# Choosing a carrier density for a π phase shifter

Free carriers lower the refractive index of amorphous Ge₂Sb₂Te₅, but they also absorb. The curves come from a Drude model with rounded inputs and an otherwise unchanged host, an assumption that heavy doping strains. In (b), each device is just long enough for a phase shift of π. Read its three curves at two densities.

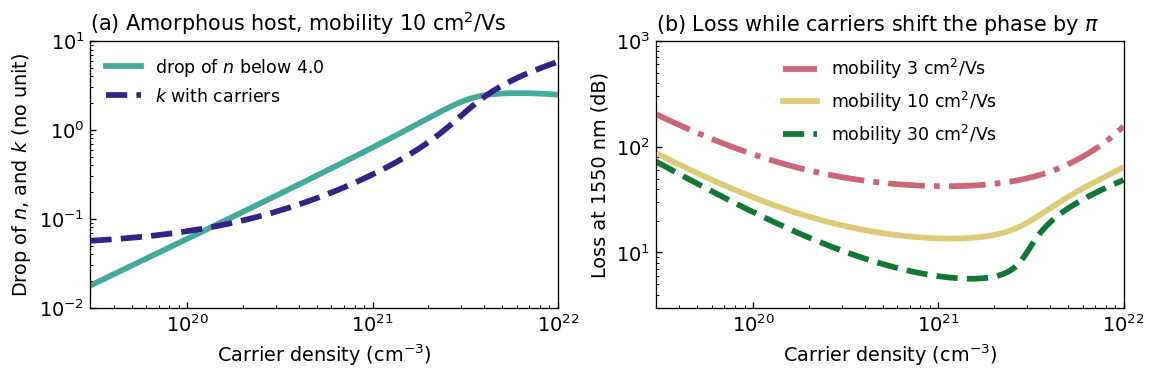

| Mobility (cm²/Vs) | Loss at 10²⁰ cm⁻³ (dB) | Loss at 10²¹ cm⁻³ (dB) |
|---|---:|---:|
| 3 | 85 | 42 |
| 10 | 33 | 14 |
| 30 | 24 | 6 |

Raising the mobility from 10 to 30 divides the loss by 1.4 in the first column and by 2.3 in the second. The host explains the difference. The loss in dB is $27.3\,k/\Delta n$, where $\Delta n$ is the teal drop in (a). At 10²⁰ cm⁻³, $\Delta n\approx0.06$, so the host's own $k=0.05$ already costs about 23 dB at mobility 10. Better mobility cannot remove that part; more carriers dilute it by shortening the device.

For a mobility of 30, start from the density at the bottom of the green curve, then aim somewhat to its left. Halving that density costs about 1 dB, doubling it about 4 dB.